Edge-over-erosion lip from pad bending: margin comments

On the premises. A wide tungsten memory array fills x > 0, a sparse periphery x < 0. The pad is a plate of bending stiffness B (per unit width) on an elastic foundation k (pressure per length) with a flat rigid backing. It touches the feature-averaged surface everywhere, and slopes are small. Removal rate is K·p at fixed speed, with K larger by a factor r > 1 in the array.

On "steady". A profile that recedes without changing shape has equal K·p on both sides. Hence the pressure steps from p₀ in the periphery to p₀/r in the array.

On the sign. Let u be the recess into the wafer, measured from the distant periphery. The foundation is compressed by p₀/k − u, so plate balance gives

B u⁗ + k u = 0 for x < 0, and p₀(1 − 1/r) for x > 0.

Lower pressure therefore means a deeper plateau: D = p₀(1 − 1/r)/k.

On the matching. The load jumps but stays finite, so u, u′, u″ and u‴ are continuous. With λ = (4B/k)^(1/4) and ξ = x/λ, the bounded solution is

u = (D/2) e^ξ cos ξ for x < 0,
u = D(1 − ½ e^(−ξ) cos ξ) for x > 0.

On the lip. Inside the array u′ is proportional to e^(−ξ)(cos ξ + sin ξ), which first vanishes at ξ = 3π/4. There the recess exceeds the plateau by

e = D exp(−3π/4)/(2√2), or 3.35 % of D, at x* = (3π/4)λ.

Question. Take p₀ = 20 kPa and the assumed model values r = 1.25, B = 25 µN·m and k = 100 GPa/m. Then D = 40 nm, e = 1.34 nm and x* = 419 µm. How do e and x* respond, once the profile is steady again, if one condition changes?
(a) p₀ is doubled.
(b) The plate is made twice as thick, at fixed elastic constants and k.
(c) k is doubled.
(d) r rises to 1.5.
(e) The array is narrowed to a strip of width 2x*.

First by reasoning.
(a) The pressure step grows, but λ contains no pressure: deeper lip, same place.
(b) B grows as thickness cubed, while D contains no B: same depth, lip farther inside.
(c) The same pressure step needs less recess, and λ shrinks: shallower lip, nearer the edge.
(d) The pressure step grows: deeper lip, same place.
(e) The equation is linear, so the two edge terms add. Both lips fall on the centre line: twice the excess over the same D.

Then by calculation.
(a) e doubles to 2.68 nm; x* stays.
(b) B grows 8-fold, so x* grows by 8^(1/4) to 705 µm; e stays.
(c) e halves to 0.670 nm; x* falls by 2^(−1/4) to 352 µm.
(d) e grows by the factor (1 − 1/r_new)/(1 − 1/r_old) = 1.67 to 2.23 nm; x* stays.
(e) For strip width Lλ, u/D = 1 − ½[e^(−ξ) cos ξ + e^(−(L−ξ)) cos(L−ξ)] inside. With L = 3π/2, the centre lies 2.68 nm below the plateau depth D, at the unchanged distance x* from each edge.

The plot below shows the recess beyond the plateau, u − D, inside a single array edge for the original values p₀ = 20 kPa, r = 1.25, B = 25 µN·m and k = 100 GPa/m, and for changes (a) to (d), each made alone; deeper recess is upward. The peaks for (a) and (d) rise at the original x*, while (b) moves the peak inward at unchanged height and (c) makes it lower and brings it nearer the edge.

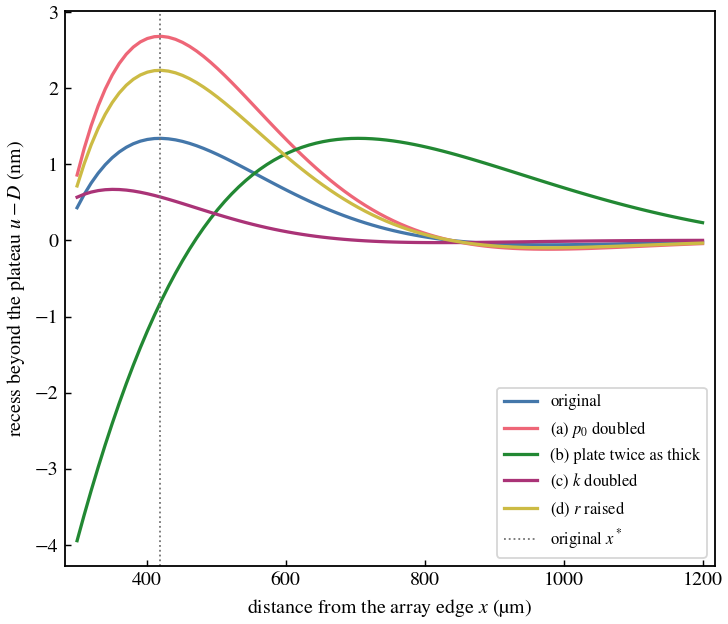

On what the percentage hides. In (a) to (d) the ratio e/D stays fixed even where e changes. Change (e) alters the ratio because it removes the premise of a single edge.